# Scaling of diamagnetic hydrogen and the 3/2 quasi-Landau spacing

The classical motion of a hydrogenic electron in a magnetic field depends on the energy $E$ and the field $B$ through a single scaled energy. The same scaling fixes the effective Planck constant of the problem. Combined with the semiclassical propagator and one closed orbit, it gives a modulation of the absorption spectrum near $E=0$ with peaks $\tfrac32\hbar\omega_c$ apart, where $\omega_c=eB/m_e$ is the cyclotron frequency.

## 1. Conventions and premises

The electron has mass $m_e$ and charge $-e$. The field points along $z$, the distance from the nucleus is $r$, and the distance from the field axis is $\rho$. Energies are measured from the field-free ionisation limit. Unless units are shown, we use atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees $E_h=\hbar^2/(m_ea_0^2)$. The field is expressed as

$$g=\frac{B}{B_0}=\frac{\hbar\omega_c}{E_h},\qquad B_0=\frac{\hbar}{ea_0^2},$$

with $B_0$ = 2.35 × 10⁵ T. In atomic units $g$ is therefore the cyclotron frequency, and the cyclotron period is $T_c=2\pi/g$.

The derivation rests on four premises.

1. **Model.** One nonrelativistic, spinless electron moves in the field of a fixed point charge $+e$ and a uniform, static magnetic field.
2. **Excitation.** Weak light acts on an initial state $|i\rangle$ through the dipole operator $d$ and is treated to first order. The resulting source state $|\phi\rangle=d|i\rangle$ has $L_z=0$.
3. **Source.** The state $\phi$ is independent of the field and confined within a radius $r_s$, with $g^2r_s^3\ll1$ and $|E|r_s\ll1$. It is even under $z\to-z$ and emits with nonzero amplitude along the plane $z=0$.
4. **Semiclassical limit.** We work to leading order in $g^{1/3}\ll1$. The amplitude and the phase offset of an orbit's contribution are taken as constant over one oscillation of that contribution.

In the symmetric gauge $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, the Hamiltonian is

$$\frac12(\mathbf p+\mathbf A)^2-\frac1r=\frac{p^2}{2}-\frac1r+\frac g2L_z+\frac{g^2\rho^2}{8}.$$

It is invariant under rotations about $z$, so $L_z$ is conserved. By premise 2 the term in $L_z$ vanishes on every state that the light reaches, and the evolution of $\phi$ is generated by

$$H=\frac{p^2}{2}+V,\qquad V=-\frac1r+\frac{g^2\rho^2}{8}.\tag{1}$$

## 2. Scaling

### Classical motion

Write $\mathbf r=\lambda\tilde{\mathbf r}$. The Coulomb term acquires the factor $\lambda^{-1}$ and the diamagnetic term the factor $g^2\lambda^2$. These are equal when $\lambda=g^{-2/3}$, and both then equal $g^{2/3}$. The kinetic term carries the same factor if momenta scale as $g^{1/3}$. Time scales as length over momentum, that is, as $g^{-1}$. We therefore define

$$\mathbf r=g^{-2/3}\tilde{\mathbf r},\qquad \mathbf p=g^{1/3}\tilde{\mathbf p},\qquad t=g^{-1}\tilde t.\tag{2}$$

Substitution in (1) gives $H=g^{2/3}\tilde H$, and the condition $H=E$ becomes

$$\tilde H=\frac{\tilde p^2}{2}-\frac1{\tilde r}+\frac{\tilde\rho^2}{8}=\varepsilon,\qquad \varepsilon=E\,g^{-2/3}.\tag{3}$$

The equations of motion keep their form. With $V=g^{2/3}\tilde V$ and $\nabla=g^{2/3}\tilde\nabla$,

$$\frac{d\tilde{\mathbf r}}{d\tilde t}=g^{-1/3}\mathbf p=\tilde{\mathbf p},\qquad \frac{d\tilde{\mathbf p}}{d\tilde t}=-g^{-4/3}\nabla V=-\tilde\nabla\tilde V.$$

Neither these equations nor $\tilde H$ contain $g$. The set of scaled trajectories thus depends on $\varepsilon$ alone: two pairs $(E,B)$ with the same $\varepsilon$ have the same orbits, up to the changes of size and duration in (2).

The action $S=\int\mathbf p\cdot d\mathbf r$ of an orbit scales as momentum times length, and its duration $T$ scales as time:

$$S(E,g)=g^{-1/3}\tilde S(\varepsilon),\qquad T(E,g)=g^{-1}\tilde T(\varepsilon).\tag{4}$$

### The effective Planck constant

The commutator $[x_j,p_l]=i\delta_{jl}$ and the definitions (2) give

$$[\tilde x_j,\tilde p_l]=i\,g^{1/3}\delta_{jl},\qquad\text{so that}\qquad\hbar_{\rm eff}=g^{1/3}.\tag{5}$$

Accordingly $\tilde{\mathbf p}=-i\hbar_{\rm eff}\tilde\nabla$, and the Schrödinger equation reads

$$\Big(-\frac{\hbar_{\rm eff}^2}{2}\tilde\nabla^2-\frac1{\tilde r}+\frac{\tilde\rho^2}{8}\Big)\psi=\varepsilon\psi.$$

The quantum problem has two parameters with separate roles: $\varepsilon$ selects the classical dynamics, and $g^{1/3}$ takes the place of $\hbar$. Lowering the field at fixed $\varepsilon$ approaches the classical limit without changing any scaled orbit.

## 3. From the propagator to the spectrum

By the golden rule and premise 2, the absorption rate into final states of energy $E$ is proportional to

$$D(E)=\langle\phi|\delta(E-H)|\phi\rangle.$$

The Fourier representation of the delta function expresses this through the propagator $K(\mathbf r,\mathbf r';t)=\langle\mathbf r|e^{-iHt}|\mathbf r'\rangle$. Negative times give the complex conjugate of positive times, so

$$D(E)=\frac1\pi\,\mathrm{Re}\int_0^\infty dt\,e^{iEt}\int d^3r\,d^3r'\,\phi^*(\mathbf r)\,K(\mathbf r,\mathbf r';t)\,\phi(\mathbf r').\tag{6}$$

The propagator is a path integral with weight $e^{iR}$, where $R=\int(\tfrac12\dot{\mathbf r}^2-V)\,dt$. Under (2) the Lagrangian scales as $g^{2/3}$ and the time as $g^{-1}$, so $R=\tilde R/\hbar_{\rm eff}$. Likewise $Et=\varepsilon\tilde t/\hbar_{\rm eff}$. Premise 4 therefore allows a stationary-phase evaluation of (6), which takes three steps.

**Paths.** Stationarity of $R$ with respect to the path selects the classical trajectories from $\mathbf r'$ to $\mathbf r$ in the time $t$. Each contributes an amplitude times $e^{iR}$, with a constant Maslov phase from the caustics it has crossed. This is the Van Vleck propagator.

**Time.** The phase of the time integral is $R+Et$. The Hamilton–Jacobi relation $\partial R/\partial t=-E_{\rm cl}$, with $E_{\rm cl}$ the energy of the trajectory, makes this phase stationary for $E_{\rm cl}=E$. Its value there is $R+Et=\int\mathbf p\cdot d\mathbf r=S$.

**End points.** Both end points lie within the source, whose scaled radius $r_sg^{2/3}$ is small by premise 3. The contributing trajectories thus leave the nucleus and return to it; we call them closed orbits. Inside the source, the ratio of the diamagnetic to the Coulomb term is at most $g^2r_s^3/8$, and the ratio of $|E|$ to the Coulomb term is at most $|E|r_s$. Under premise 3 the waves there are zero-energy Coulomb waves. Matching them to the trajectories supplies a factor that depends on the directions of departure and return, and not on $E$ or $g$.

Taking the real part in (6) gives the closed-orbit formula

$$D(E)\simeq D_0+\sum_k C_k\cos\!\big[g^{-1/3}\tilde S_k(\varepsilon)-\alpha_k\big].\tag{7}$$

Here $D_0$ is the smooth contribution of waves that leave the source without returning, and $k$ labels the closed orbits. The amplitude $C_k$ contains the source factors and the spreading of neighbouring trajectories. The offset $\alpha_k$ collects the Maslov and matching phases.

Orbits related by a rotation about $z$ have equal actions and count as one term. Apart from this rotation, stationary phase requires each orbit to be isolated: after a small change of the launch angle, the trajectory must return with an angular momentum of first order in that change, and so miss the nucleus. Section 5 verifies this for the orbit we need.

## 4. The orbit perpendicular to the field

In sections 4 and 5 all coordinates, momenta and times are scaled. We drop their tildes, but keep those on $\tilde S$ and $\tilde T$.

The force along $z$ is $-z/r^3$, which vanishes at $z=0$. An electron launched in that plane therefore stays in it. With $L_z=0$ there is no centrifugal term, and (3) gives the radial momentum $p=\dot\rho$ as

$$p^2=2\varepsilon+\frac2\rho-\frac{\rho^2}{4}.\tag{8}$$

The right side decreases monotonically from $+\infty$ to $-\infty$, so there is a single turning point $\rho_m$, fixed by

$$\varepsilon=\frac{\rho_m^2}{8}-\frac1{\rho_m}.\tag{9}$$

The electron moves out to $\rho_m$ and falls back to the nucleus, so the orbit is closed at every $\varepsilon$. Its action and return time are

$$\tilde S=2\int_0^{\rho_m}|p|\,d\rho,\qquad \tilde T=2\int_0^{\rho_m}\frac{d\rho}{|p|}=\frac{d\tilde S}{d\varepsilon}.\tag{10}$$

The last equality holds because $\partial|p|/\partial\varepsilon=1/|p|$, while the term from the moving upper limit vanishes with $p(\rho_m)$. By (4), the unscaled quantities then obey $\partial S/\partial E=T$ at fixed field.

### Solution at zero energy

For $\varepsilon=0$, equation (9) gives $\rho_m^3=8$, so $\rho_m=2$. Substitute

$$\rho=2\sin^{2/3}\theta,\qquad 0\le\theta\le\pi,$$

which covers the outward leg for $\theta<\pi/2$ and the inward leg for $\theta>\pi/2$. Equation (8) becomes $p^2=\sin^{-2/3}\theta-\sin^{4/3}\theta=\cos^2\theta\,\sin^{-2/3}\theta$. Hence

$$p=\frac{\cos\theta}{\sin^{1/3}\theta},\qquad d\rho=\frac43\,\frac{\cos\theta}{\sin^{1/3}\theta}\,d\theta,\qquad dt=\frac{d\rho}{p}=\frac43\,d\theta.$$

The angle $\theta$ advances uniformly in time, and the orbit is

$$\rho(t)=2\sin^{2/3}\!\Big(\frac{3t}{4}\Big).$$

It returns to the nucleus at $\theta=\pi$. The scaled cyclotron period is $2\pi$, so

$$\tilde T(0)=\frac{4\pi}{3},\qquad T=\frac23\,T_c.\tag{11}$$

The same substitution turns the action into Euler's beta integral:

$$\tilde S(0)=\frac43\int_0^\pi\cos^2\theta\,\sin^{-2/3}\theta\,d\theta=\frac43\,\frac{\Gamma(1/6)\,\Gamma(3/2)}{\Gamma(5/3)}.\tag{12}$$

Its value is $\tilde S(0)$ = 7.286.

### Other energies

Eliminating $\varepsilon$ from (8) with (9) factorises the momentum:

$$p^2=(\rho_m-\rho)\Big(\frac{2}{\rho\rho_m}+\frac{\rho_m+\rho}{4}\Big).$$

With $\rho=\rho_m\sin^2\chi$ this is $p^2=Q\cot^2\chi$, where

$$Q=\frac2{\rho_m}+\frac{\rho_m^2}{4}\sin^2\chi\,(1+\sin^2\chi).$$

Since $d\rho=2\rho_m\sin\chi\cos\chi\,d\chi$, the integrals (10) become

$$\tilde S=4\rho_m\int_0^{\pi/2}\sqrt Q\,\cos^2\chi\,d\chi,\qquad \tilde T=4\rho_m\int_0^{\pi/2}\frac{\sin^2\chi}{\sqrt Q}\,d\chi.\tag{13}$$

Because $Q>0$, both are smooth functions of $\rho_m$. Equation (9) has $d\varepsilon/d\rho_m=\rho_m/4+1/\rho_m^2>0$, so $\rho_m$ is in turn a smooth function of $\varepsilon$. Consequently $\tilde T(\varepsilon)=4\pi/3+O(\varepsilon)$ near zero energy.

## 5. The orbit is isolated

Launch a trajectory at a small angle $\beta>0$ above the plane. Define its slope $\eta=z/\rho$ and its angular momentum in the $(\rho,z)$ plane,

$$\Lambda=\rho\dot z-z\dot\rho=\rho^2\dot\eta.$$

The Coulomb force is central and exerts no torque. The diamagnetic force $-\rho/4$ acts along $\rho$ and gives

$$\dot\Lambda=\frac{z\rho}{4}=\frac{\rho^2\eta}{4}.$$

To first order in $\beta$, the function $\rho(t)$ in these equations is that of the planar orbit. The initial values are $\eta=\beta$ and $\Lambda=0$. While $\eta$ is positive $\Lambda$ grows, and while $\Lambda$ is positive $\eta$ grows. Thus $\eta\ge\beta$ throughout the flight, and at the return

$$\Lambda\ge\frac\beta4\int_0^{\tilde T}\rho^2\,dt>0.$$

A trajectory that reaches the nucleus has $\Lambda=0$ there. The neighbour returns with an angular momentum $\Lambda$ of first order in $\beta$ and so misses the nucleus. Reflection in the plane gives the same result for $\beta<0$. One traversal of the perpendicular orbit is isolated at every $\varepsilon$. By premise 3 the source emits along it, so it contributes a term to (7).

## 6. The spacing of the peaks

### Energy scan at fixed field

By premise 4, the maxima of this term lie at the energies $E_n$ for which $S(E_n)-\alpha=2\pi n$, with $n$ an integer and the sign of the amplitude absorbed in $\alpha$. Subtracting the conditions for neighbouring maxima removes $\alpha$:

$$2\pi=S(E_{n+1})-S(E_n)=\int_{E_n}^{E_{n+1}}T\,dE.$$

By the mean value theorem and (4), there is a scaled energy $\varepsilon_*$ between the two maxima such that

$$\Delta E=E_{n+1}-E_n=\frac{2\pi g}{\tilde T(\varepsilon_*)}.\tag{14}$$

Consider a fixed number of peaks on either side of $E=0$. Their energies are of order $g$, so their scaled energies are of order $g\cdot g^{-2/3}=g^{1/3}$. Section 4 then gives $\tilde T(\varepsilon_*)=4\pi/3+O(g^{1/3})$. Restoring units with $gE_h=\hbar\omega_c$,

$$\boxed{\;\Delta E=\frac32\,\hbar\omega_c\,\big[1+O(g^{1/3})\big]\;}\tag{15}$$

This is the quasi-Landau spacing. It holds under premises 1–4 and describes the maxima of the perpendicular orbit's term in (7). Any constant phase added at the nucleus shifts all these maxima together and drops out of the condition for their separation.

The origin of the factor is seen by deleting the Coulomb term from (8). What remains is a harmonic oscillator of scaled frequency $1/2$, which leaves the axis and returns to it in half an oscillator period, $\tilde T=2\pi$. Equation (14) then gives the Landau spacing $\hbar\omega_c$. With the Coulomb term, the return at $E=0$ takes $2/3$ of that time, and the spacing is larger by the inverse factor $3/2$.

Compared with the constant Landau spacing, the local spacing $\Delta E/\hbar\omega_c=2\pi/\tilde T(\varepsilon)$ from (9) and (13) is larger throughout the plotted range and falls towards it as the scaled energy rises. By the scaling (4), this one curve holds for every field. It passes through $3/2$ at $\varepsilon=0$ with a nonzero slope, which gives the correction of order $g^{1/3}$ in (15).

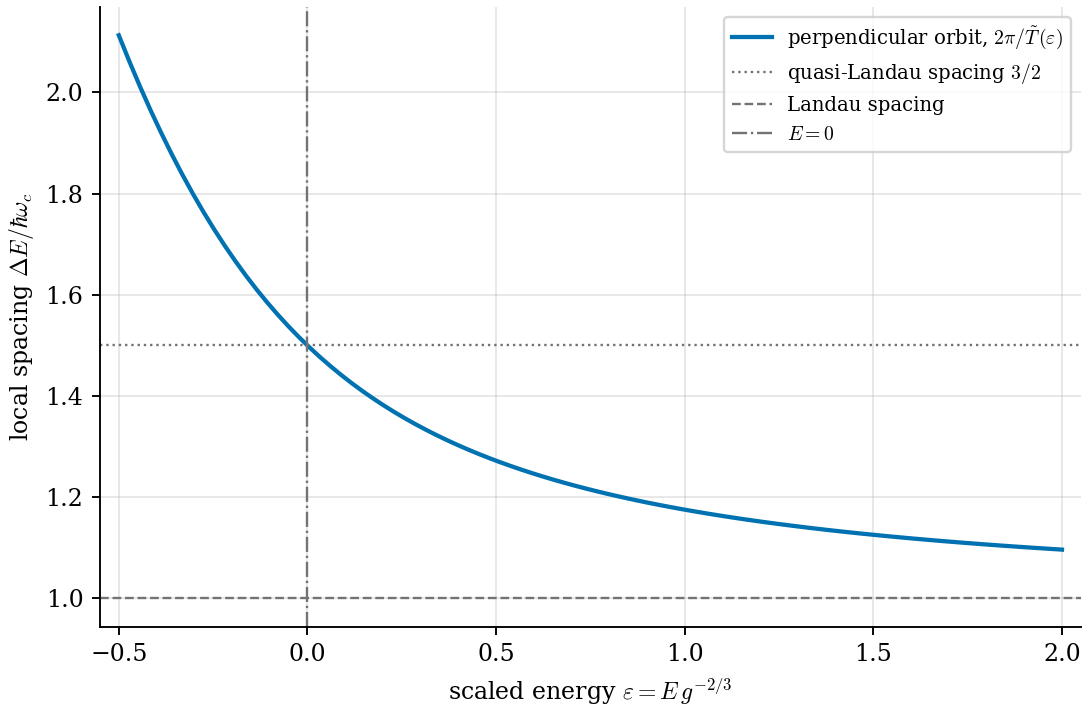

### Scan at fixed scaled energy

Let $w=g^{-1/3}=1/\hbar_{\rm eff}$, and vary field and energy together so that $E=\varepsilon/w^2$ with $\varepsilon$ fixed. Every phase in (7) is then linear in $w$, namely $w\tilde S_k(\varepsilon)-\alpha_k$. Orbit $k$ produces an oscillation of period

$$\Delta w=\frac{2\pi}{\tilde S_k(\varepsilon)}.\tag{16}$$

Now multiply the signal by $e^{-i\sigma w}$ and integrate over a window of length $W$ starting at $w_1$. For constant amplitude, the positive-frequency part of the cosine gives a power proportional to

$$\Big|\int_{w_1}^{w_1+W}e^{i(\tilde S_k-\sigma)w}\,dw\Big|^2=\frac{4\sin^2[(\tilde S_k-\sigma)W/2]}{(\tilde S_k-\sigma)^2}.$$

This function peaks at $\sigma=\tilde S_k$ and has its first zeros $2\pi/W$ to either side. The Fourier transform of a scaled-energy spectrum thus displays the scaled actions of the closed orbits.

## 7. Numerical illustration: a model lithium Rydberg atom

We model Li as one Rydberg electron outside a Li$^+$ core, with the core replaced by a fixed point charge $+e$. Light polarised along the field acts on an initial $p$ state with $L_z=0$, so the source is even in $z$. We assume that it emits along the plane $z=0$ and take an assumed source radius of 10 $a_0$. All numbers below belong to this model.

At $B$ = 6 T the reduced field is $g$ = 2.55 × 10⁻⁵, and $\hbar_{\rm eff}$ = 0.0294. The parameter $g^2r_s^3$ is 6.52 × 10⁻⁷, and $|E|r_s$ is at most 7.66 × 10⁻⁴ for $|E|\le3\hbar\omega_c$. All three small parameters of premises 3 and 4 are well below 1.

At $E=0$ the perpendicular orbit reaches $2g^{-2/3}a_0$ = 122 nm from the nucleus. The cyclotron period is 5.95 ps, and by (11) the electron returns after 3.97 ps. The cyclotron energy is 0.695 meV, or 5.60 cm⁻¹. Equation (15) gives a peak spacing of **1.04 meV**, or **8.40 cm⁻¹**.

The table evaluates (9) and (13) at this field in energy steps of $\tfrac32\hbar\omega_c$. The fourth column counts the oscillations between zero and $E$, and the last gives the local spacing in units of $\hbar\omega_c$.

| $E/\hbar\omega_c$ | $\varepsilon$ | scaled $\rho_m$ | $[S(E)-S(0)]/2\pi$ | $2\pi/\tilde T$ |
|---|---|---|---|---|
| −3 | -0.0883 | 1.882 | -1.957 | 1.569 |
| −3/2 | -0.0442 | 1.941 | -0.989 | 1.533 |
| 0 | 0 | 2 | 0 | 1.500 |
| 3/2 | 0.0442 | 2.059 | 1.010 | 1.470 |
| 3 | 0.0883 | 2.118 | 2.041 | 1.442 |

Each step contains close to one oscillation. The local spacing falls through $3/2$ as the energy rises through zero, and this drift is the correction of order $g^{1/3}$ in (15).

For the scaled-energy spectrum, hold $\varepsilon=0$ and lower the field from 6 T to 3 T. The variable $w$ runs from 33.96 to 42.79, a window of length $W$ = 8.83. By (12) and (16), the perpendicular orbit modulates the absorption with period $\Delta w$ = 0.862 and completes 10.2 oscillations in the scan. In the Fourier transform it appears as a peak at $\sigma/2\pi$ = 1.160, with first zeros, for constant amplitude, at a distance $1/W$ = 0.113 on either side.